\section*{Three-body parameter of a narrow Feshbach resonance}

\paragraph{Model and conventions.}
Two identical bosons of mass $M$ and a third atom of mass $m$ move in free three-dimensional space. Each boson and the third atom couple to a structureless closed-channel molecule with a momentum-independent amplitude $\Lambda$. There is no other interaction: no background scattering and no force between the bosons. Three identical bosons, with every pair so coupled, are treated alongside. Momenta are wave numbers. Total momentum and total angular momentum vanish. The energy $E\le 0$ is counted from the three-atom threshold, and
\begin{equation}
E=-\frac{\hbar^2\kappa^2}{2\mu},\qquad \mu=\frac{mM}{m+M},\qquad \sin\phi=\frac{M}{m+M},\qquad 0<\phi<\frac{\pi}{2}.
\end{equation}
Identical bosons have $\mu=m/2$ and $\phi=\pi/6$.

\subsection*{Problem 1. Two-body amplitude}
Find the scattering amplitude of a resonant pair. Fix its parameters from the pole term of the scattering length $a(B)=a_{\rm bg}[1-\Delta B/(B-B_0)]$ in a magnetic field $B$.

\paragraph{Solution.}
Let $\nu$ be the bare energy of the molecule and $\epsilon=\hbar^2k^2/2\mu$ the energy of the pair. Repeated conversion of pair into molecule is a geometric series with sum $T=\Lambda^2/(\epsilon-\nu-\Sigma)$. For a cutoff $k_c\to\infty$,
\begin{equation}
\Sigma=\Lambda^2\int_{k'<k_c}\frac{d^3k'}{(2\pi)^3}\,\frac{1}{\epsilon-\hbar^2k'^2/2\mu+i0}
=-\frac{\mu\Lambda^2}{\hbar^2}\left(\frac{k_c}{\pi^2}+\frac{ik}{2\pi}\right).
\end{equation}
Absorb the cutoff term in the detuning $\nu_0=\nu-\mu\Lambda^2k_c/\pi^2\hbar^2$. Then $f=-\mu T/2\pi\hbar^2$ becomes
\begin{equation}\label{eq:f}
f(k)=-\frac{1}{1/a+R^*k^2+ik},\qquad R^*=\frac{\pi\hbar^4}{\mu^2\Lambda^2},\qquad \frac1a=-\frac{2\mu R^*\nu_0}{\hbar^2}.
\end{equation}
Take $\nu_0=\delta\mu\,(B-B_0)$, where $\delta\mu$ is the difference of the magnetic moments of the two channels. Comparison with the pole term gives
\begin{equation}\label{eq:R}
a=-\frac{a_{\rm bg}\Delta B}{B-B_0},\qquad R^*=\frac{\hbar^2}{2\mu\,a_{\rm bg}\,\delta\mu\,\Delta B}>0 .
\end{equation}
For identical bosons the symmetry factor is absorbed in $\Lambda$, and $R^*=\hbar^2/(m\,a_{\rm bg}\,\delta\mu\,\Delta B)$.

\subsection*{Problem 2. The three-body equation}
Derive the Skorniakov--Ter-Martirosian (STM) equation for the amplitude $\psi(\mathbf p)$ of a boson with momentum $\mathbf p$ and a molecule with momentum $-\mathbf p$. Reduce it to one dimension.

\paragraph{Solution.}
Let $A(\mathbf p,\mathbf p')$ be the amplitude of three atoms, the bosons having momenta $\mathbf p$ and $\mathbf p'$. Their kinetic energy is $\epsilon_3=\hbar^2(p^2+p'^2+2\sin\phi\;\mathbf p\cdot\mathbf p')/2\mu$. That of boson plus molecule is $\hbar^2p^2\cos^2\phi/2\mu$. The Schr\"odinger equation reads
\begin{equation}
\begin{aligned}
(E-\epsilon_3)\,A(\mathbf p,\mathbf p')&=\Lambda\,[\psi(\mathbf p)+\psi(\mathbf p')],\\
\Big(E-\nu-\frac{\hbar^2p^2\cos^2\phi}{2\mu}\Big)\psi(\mathbf p)&=\Lambda\int\frac{d^3p'}{(2\pi)^3}\,A(\mathbf p,\mathbf p').
\end{aligned}
\end{equation}
Eliminate $A$. The term with $\psi(\mathbf p)$ reproduces $\Sigma$ at $k=iq$, where $q=(\kappa^2+p^2\cos^2\phi)^{1/2}$, and so builds up $1/f(iq)$ of \eqref{eq:f}. The term with $\psi(\mathbf p')$ describes exchange:
\begin{equation}
\Big(q+R^*q^2-\frac1a\Big)\psi(\mathbf p)=\frac{n}{2\pi^2}\int\frac{d^3p'\;\psi(\mathbf p')}{\kappa^2+p^2+p'^2+2\sin\phi\;\mathbf p\cdot\mathbf p'} .
\end{equation}
Here $n=1$. For three identical bosons $A$ contains one $\psi$ for each atom, so there are two equal exchange terms and $n=2$.

At zero angular momentum $\psi$ is isotropic. Put $x=p\cos\phi$ and $u=q\,p\,\psi$, so that $q=\sqrt{\kappa^2+x^2}$. Integration over the angles gives
\begin{equation}\label{eq:stm}
\Big(1+R^*q-\frac{1}{aq}\Big)u(x)=\frac{n}{\pi\sin2\phi}\int_0^\infty\frac{dx'}{q'}\,
\ln\frac{\kappa^2\cos^2\phi+x^2+x'^2+2xx'\sin\phi}{\kappa^2\cos^2\phi+x^2+x'^2-2xx'\sin\phi}\;u(x').
\end{equation}
Bound states are taken to be the bounded solutions $u$.

\subsection*{Problem 3. Scale invariance and its end}
Set $\kappa=0$ and $1/a=0$. Show that for $R^*=0$ the solutions oscillate in $\ln x$ with a free phase, and that for $R^*>0$ they decay at large $x$.

\paragraph{Solution.}
In the variable $\xi=\ln x$ the right side of \eqref{eq:stm} is a convolution:
\begin{equation}\label{eq:zero}
(1+R^*x)\,u=K*u,\qquad K(\xi)=\frac{n}{\pi\sin2\phi}\ln\frac{\cosh\xi+\sin\phi}{\cosh\xi-\sin\phi}.
\end{equation}
$K$ is even and falls off as $e^{-|\xi|}$. To transform it, differentiate the logarithm with respect to $\phi$ and use
\begin{equation}
\int_{-\infty}^{\infty}\frac{\cos s\xi\;d\xi}{\cosh\xi+\cos\beta}=\frac{2\pi\sinh\beta s}{\sin\beta\,\sinh\pi s},\qquad \beta=\frac\pi2\mp\phi .
\end{equation}
The derivative has the Fourier transform $2\pi\cosh(\phi s)/\cosh(\pi s/2)$. Integrate from $\phi=0$, where the logarithm vanishes, and continue to $w=is$ with $|{\rm Re}\,w|<1$:
\begin{equation}\label{eq:lambda}
\lambda(w)\equiv1-\int_{-\infty}^{\infty}K(\xi)\,e^{w\xi}\,d\xi=1-\frac{2n\sin\phi w}{w\,\sin2\phi\,\cos(\pi w/2)} .
\end{equation}
The ratio $\cosh(\phi's)/\cosh(\pi s/2)$ decreases with $s>0$ for each $\phi'<\pi/2$. Hence $\lambda(is)$ rises monotonically from $1-2n\phi/\sin2\phi<0$ to $1$. It has one positive zero $s_0$, which is simple:
\begin{equation}\label{eq:s0}
s_0\,\sin2\phi\,\cosh\frac{\pi s_0}{2}=2n\sinh\phi s_0 .
\end{equation}
For $R^*=0$, $u=\sin(s_0\ln x+\text{const})$ is a solution with any constant. This free phase is the three-body parameter.

For $R^*>0$ put $y=R^*x$. A bounded $u$ has a bounded $K*u$, so $u=O(1/y)$ at large $y$. Reinsertion gives $u=O(y^{-2}\ln y)$, and a second reinsertion $u=O(y^{-2})$. Thus $\psi=O(p^{-4})$: the equation is regular at large momentum and needs no cutoff.

\subsection*{Problem 4. The difference equation}
Turn \eqref{eq:zero} with $R^*>0$ into a difference equation and solve it.

\paragraph{Solution.}
By Problem 3 the Mellin transform $U(w)=\int_0^\infty y^{w-1}u\,dy$ is analytic for $0<{\rm Re}\,w<2$. Multiplication by $y$ shifts $w$ by one, and the convolution becomes a product:
\begin{equation}\label{eq:diff}
U(w+1)=-\lambda(w)\,U(w),\qquad 0<{\rm Re}\,w<1 .
\end{equation}
Split off the zeros $\pm is_0$ and the poles $\pm1$ of $\lambda$:
\begin{equation}\label{eq:ell}
\lambda(w)=\frac{w^2+s_0^2}{w^2-1}\,g(w),\qquad
\ell(t)\equiv\ln g(it)=\ln\Big[\lambda(it)\,\frac{t^2+1}{t^2-s_0^2}\Big].
\end{equation}
Since $\lambda(it)$ has the sign of $t^2-s_0^2$, the function $\ell$ is real, even and smooth. It is $O(t^{-2})$ at large $t$. Write $U=WV$ with
\begin{equation}
W(w+1)=\frac{w^2+s_0^2}{1-w^2}\,W(w),\qquad V(w+1)=g(w)\,V(w).
\end{equation}
The recurrence $\Gamma(z+1)=z\Gamma(z)$ solves the first equation:
\begin{equation}
W(w)=\frac{\Gamma(w+is_0)\,\Gamma(w-is_0)\,\Gamma(2-w)}{\Gamma(1+w)} .
\end{equation}
For the second take
\begin{equation}
\ln V(w)=-\frac12\int_{-\infty}^{\infty}\ell(t)\cot[\pi(w-it)]\,dt,\qquad 0<{\rm Re}\,w<1 .
\end{equation}
At the two edges of this strip the pole of the cotangent is approached from opposite sides. The Sokhotski--Plemelj formula gives
\begin{equation}\label{eq:edges}
\begin{gathered}
\ln V(is)=-\tfrac12\ell(s)+i\eta(s),\qquad \ln V(1+is)=\tfrac12\ell(s)+i\eta(s),\\
\eta(s)=\frac12\,{\rm P}\!\int_{-\infty}^{\infty}\ell(t)\coth[\pi(s-t)]\,dt .
\end{gathered}
\end{equation}
So $V(1+is)=g(is)V(is)$, as required. This relation continues $V$ analytically up to ${\rm Re}\,w<2$. It also continues $V$ a short way to the left of the imaginary axis, because $g$ has no zeros near that axis.

The product $U=WV$ is analytic for $0<{\rm Re}\,w<2$. By Stirling's formula it decays as $e^{-\pi|{\rm Im}\,w|}$, so the Mellin inversion converges. The transform of any other bounded solution, divided by $U$, is an entire function of period one that grows at most as $e^{\pi|{\rm Im}\,w|}$. Its nonconstant Fourier modes would grow at least as $e^{2\pi|{\rm Im}\,w|}$ and therefore vanish. The solution is unique up to a factor.

\subsection*{Problem 5. The phase at small momentum}
Find $u$ for $R^*x\ll1$.

\paragraph{Solution.}
In $u=(2\pi i)^{-1}\int U(w)\,y^{-w}\,dw$ move the contour just to the left of the imaginary axis. The remaining integral vanishes as $y\to0$. The poles at $\pm is_0$ give complex conjugate terms. The residue of $U$ at $is_0$ is
\begin{equation}
r=\frac{\Gamma(1+2is_0)}{2is_0}\,(1-is_0)\,\frac{\Gamma(1-is_0)}{\Gamma(1+is_0)}\,V(is_0)=|r|\,e^{i(\Theta-\pi/2)} .
\end{equation}
Therefore $u\to r\,y^{-is_0}+\text{c.c.}$, that is,
\begin{equation}\label{eq:uv}
u\propto\sin[s_0\ln(R^*x)-\Theta],\qquad R^*x\ll1,
\end{equation}
with
\begin{equation}\label{eq:Theta}
\Theta={\rm Im}\ln\Gamma(1+2is_0)-2\,{\rm Im}\ln\Gamma(1+is_0)-\arctan s_0+\eta(s_0).
\end{equation}
The branch of $\ln\Gamma$ is the one continued from $\ln\Gamma(1)=0$. To remove the principal value in \eqref{eq:edges}, put $\tau=|s_0-t|$, use $\coth\pi\tau=1+2/(e^{2\pi\tau}-1)$, and recall that $\ell$ is even:
\begin{equation}\label{eq:eta}
\eta(s_0)=\int_0^{s_0}\ell(t)\,dt+\int_0^\infty\frac{\ell(s_0-\tau)-\ell(s_0+\tau)}{e^{2\pi\tau}-1}\,d\tau .
\end{equation}
The phase that was free in Problem 3 is now fixed by $R^*$, $n$ and the mass ratio.

\subsection*{Problem 6. Trimer energies on resonance}
Find the bound states at $1/a=0$ with $\kappa R^*\ll1$.

\paragraph{Solution.}
For $x\ll1/R^*$ drop the term $R^*q$ in \eqref{eq:stm}. Substitute $x=\kappa\sinh\alpha$, so that $q=\kappa\cosh\alpha$ and $dx/q=d\alpha$. Numerator and denominator in the logarithm factorise:
\begin{equation}
\begin{aligned}
&\cos^2\phi+\sinh^2\alpha+\sinh^2\alpha'\pm2\sin\phi\,\sinh\alpha\sinh\alpha'\\
&\qquad=[\cosh(\alpha-\alpha')\pm\sin\phi]\,[\cosh(\alpha+\alpha')\mp\sin\phi].
\end{aligned}
\end{equation}
The kernel becomes $K(\alpha-\alpha')-K(\alpha+\alpha')$. Extend $u$ to an odd function of $\alpha$. The equation is then $u=K*u$ on the whole line, and its bounded odd solution is
\begin{equation}
u=\sin s_0\alpha\;\longrightarrow\;\sin[s_0\ln(2x/\kappa)],\qquad x\gg\kappa .
\end{equation}
In the window $\kappa\ll x\ll1/R^*$ this must be proportional to \eqref{eq:uv}. The two phases then differ by $j\pi$ with integer $j$, so $s_0\ln(2/\kappa R^*)=j\pi-\Theta$. This is the Efimov series
\begin{equation}\label{eq:kappa}
\kappa_j=\kappa_*\,e^{-(j-1)\pi/s_0},\qquad \kappa_*R^*=2\,e^{(\Theta-\pi)/s_0}.
\end{equation}

\subsection*{Problem 7. Trimers at threshold}
Find the scattering lengths $a<0$, $|a|\gg R^*$, at which a trimer has zero energy.

\paragraph{Solution.}
At $\kappa=0$ and $x\ll1/R^*$, equation \eqref{eq:stm} reads
\begin{equation}
\Big(1+\frac{1}{|a|x}\Big)u=K*u .
\end{equation}
Since $K$ is even, the inversion $y=1/(|a|x)$ turns this into $(1+y)u=K*u$, the equation solved in Problems 4 and 5. The decay $u=O(y^{-2})$ now means that $\psi$ is finite at $p=0$. For $x\gg1/|a|$, \eqref{eq:uv} with $R^*x$ replaced by $1/(|a|x)$ gives
\begin{equation}
u\propto\sin[s_0\ln(|a|x)+\Theta].
\end{equation}
Match this to \eqref{eq:uv} itself in the window $1/|a|\ll x\ll1/R^*$. The condition is $s_0\ln(|a|/R^*)+2\Theta=j\pi$, or
\begin{equation}\label{eq:aminus}
a_j=a_-\,e^{(j-1)\pi/s_0},\qquad a_-=-R^*e^{(\pi-2\Theta)/s_0}.
\end{equation}
In the product of the two parameters $R^*$ cancels:
\begin{equation}
\kappa_*a_-=-2\,e^{-\Theta/s_0}.
\end{equation}
The series \eqref{eq:kappa} and \eqref{eq:aminus} hold asymptotically for large $j$, where the windows are wide. The parameters $\kappa_*$ and $a_-$ are these series continued to $j=1$.

\subsection*{Problem 8. Three identical bosons}
Evaluate $\kappa_*$ and $a_-$ for $n=2$, $\phi=\pi/6$. Check that equal $j$ in the two series denotes the same trimer.

\paragraph{Solution.}
Equations \eqref{eq:s0}, \eqref{eq:eta} and \eqref{eq:Theta} give $s_0=1.00624$, $\eta(s_0)=0.3322$ and $\Theta=0.2844$. The scale factor is $e^{\pi/s_0}=22.69$, and
\begin{equation}
\kappa_*R^*=0.1169,\qquad a_-=-12.90\,R^*,\qquad \kappa_*a_-=-1.508.
\end{equation}

To count the levels, keep all terms of \eqref{eq:stm}. At $1/a=0$ use $x=\kappa\sinh\alpha$. At $\kappa=0$, $a<0$ use $x=e^{\alpha}/\sqrt{R^*|a|}$. Both cases become one linear eigenvalue problem:
\begin{equation}\label{eq:b}
(1+b\cosh\alpha)\,u=K*u,\qquad
b=\begin{cases}\kappa R^*,& 1/a=0,\ u\text{ odd},\\ 2\sqrt{R^*/|a|},& \kappa=0,\ u\text{ even or odd}.\end{cases}
\end{equation}
Number the trimers from the deepest. All levels rise with $\nu$ by the Hellmann--Feynman theorem, so level $j$ reaches $E=0$ at the $j$th smallest $|a|$.

Apply the midpoint rule with $\alpha_i=(i+\tfrac12)d$, $i=0,\dots,N-1$. The values of $-b$ are the negative eigenvalues of the symmetric matrices
\begin{equation}\label{eq:H}
H^{\pm}_{ik}=\frac{\delta_{ik}-d\,[K(\alpha_i-\alpha_k)\pm K(\alpha_i+\alpha_k)]}{\sqrt{\cosh\alpha_i\cosh\alpha_k}},
\end{equation}
with the upper sign for even $u$. Take $N=65$ and $d=0.2$. The six largest $b$ alternate in parity, beginning with an even one, and give:
\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $\kappa_jR^*$, series & $\kappa_jR^*$, matrix & $|a_j|/R^*$, series & $|a_j|/R^*$, matrix\\
\hline
1 & $0.1169$ & $0.1177$ & $12.90$ & $10.90$\\
2 & $0.00515$ & $0.00515$ & $292.7$ & $288.7$\\
3 & $2.27 \times 10^{-4}$ & $2.27 \times 10^{-4}$ & $6642$ & $6636$\\
\hline
\end{tabular}
\end{center}
At $j=3$ series and matrix agree to better than 1 percent, whereas a shift of $j$ by one would change either series by the factor $e^{\pi/s_0}$. So $j$ counts trimers from the deepest in both series, and $\kappa_*$ and $a_-$ belong to the same branch.

\subsection*{Problem 9. Lithium and caesium}
Apply the model to two $^{133}$Cs atoms and one $^{6}$Li atom at the Li--Cs resonance at $B_0=893$ G, treated as narrow and with the Cs--Cs interaction set to zero. The masses are $M=132.905$ amu and $m=6.015$ amu. Use the assumed round parameters $a_{\rm bg}=-1.5$ nm, $\Delta B=-4.0$ G and $\delta\mu=1\,\mu_B$. Find the three-body parameter, the binding energies on resonance and the fields at which the trimers reach threshold.

\paragraph{Solution.}
The kernel has $n=1$ and $\sin\phi=0.9567$, so $\phi=1.275$. Equation \eqref{eq:s0} gives $s_0=1.983$ and $e^{\pi/s_0}=4.877$. With this kernel in \eqref{eq:ell}, equations \eqref{eq:eta} and \eqref{eq:Theta} give $\eta(s_0)=-0.143$ and $\Theta=0.781$. Hence
\begin{equation}
\kappa_*R^*=0.608,\qquad a_-=-2.22\,R^*,\qquad \kappa_*a_-=-1.35.
\end{equation}
These three numbers follow from the mass ratio and do not involve the assumed parameters.

Diagonalise \eqref{eq:H} on the grid of Problem 8. The six largest $b$ again alternate in parity, beginning with an even one.
\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $\kappa_jR^*$, series & $\kappa_jR^*$, matrix & $|a_j|/R^*$, series & $|a_j|/R^*$, matrix\\
\hline
1 & $0.608$ & $0.679$ & $2.22$ & $1.04$\\
2 & $0.125$ & $0.126$ & $10.8$ & $8.68$\\
3 & $0.0256$ & $0.0256$ & $52.8$ & $49.5$\\
4 & $0.00524$ & $0.00524$ & $257$ & $253$\\
5 & $0.00108$ & $0.00108$ & $1255$ & $1249$\\
\hline
\end{tabular}
\end{center}
The ratio of series to matrix for $|a_j|$ is $2.13$ at $j=1$, $1.07$ at $j=3$ and $1.005$ at $j=5$. The index $j$ again counts from the deepest trimer. That trimer has $|a_1|<3R^*$, so it lacks the window of Problem 7 and must be taken from \eqref{eq:b}.

The matrix values (points) approach the series (lines) from below as $j$ grows, and they do so sooner for $1/\kappa_j$ on resonance than for the threshold length $|a_j|$. Both lengths are plotted in units of $R^*$ for the Li--Cs mass ratio, with the series \eqref{eq:kappa} and \eqref{eq:aminus} drawn for continuous $j$. On the logarithmic axis the two series are parallel straight lines that rise by the factor $e^{\pi/s_0}=4.88$ per level and are separated by the factor $\kappa_*|a_-|=1.35$.

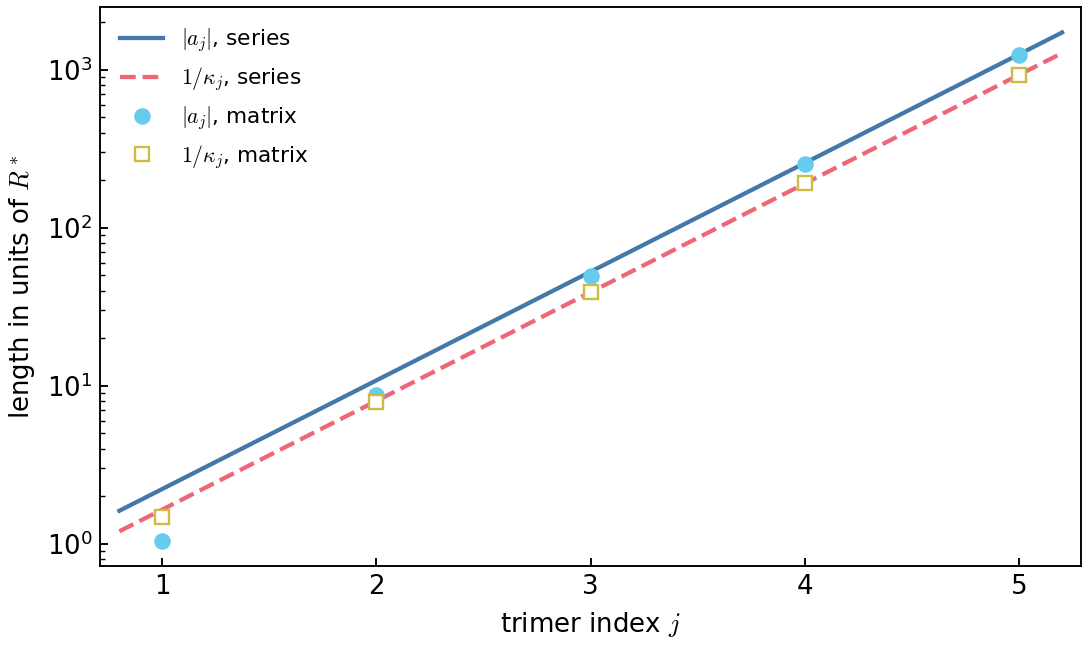

The reduced mass is $\mu=5.755$ amu. With the assumed parameters, \eqref{eq:R} gives $R^*=105$ nm. The three-body parameter of the model is then
\begin{equation}
1/\kappa_*=172\ \text{nm},\qquad a_-=-232\ \text{nm}.
\end{equation}
The binding energies at $B=B_0$ and the threshold fields are
\begin{equation}
|E_j|=\frac{\hbar^2\kappa_j^2}{2\mu},\qquad B_j-B_0=-\frac{a_{\rm bg}\Delta B}{a_j}=\frac{\hbar^2}{2\mu R^*\,\delta\mu\,|a_j|}.
\end{equation}
For the deepest trimer the matrix values give $|E_1|/2\pi\hbar=37.0$ kHz and $B_1-B_0=55.0$ mG. For $j=3,4,5$ the series give:
\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $a_j$ (nm) & $B_j-B_0$ (mG) & $|E_j|/2\pi\hbar$ (Hz)\\
\hline
3 & $-5520$ & $1.09$ & $52.5$\\
4 & $-2.69 \times 10^{4}$ & $0.223$ & $2.21$\\
5 & $-1.31 \times 10^{5}$ & $0.0457$ & $0.0928$\\
\hline
\end{tabular}
\end{center}
These lengths, fields and energies rest on the assumed parameters and are the model's, not those of the real mixture. Along the series the threshold fields approach $B_0$ from above, with $B_j-B_0$ shrinking by the factor $4.88$ per level, and the binding energies fall by the factor $e^{2\pi/s_0}=23.8$.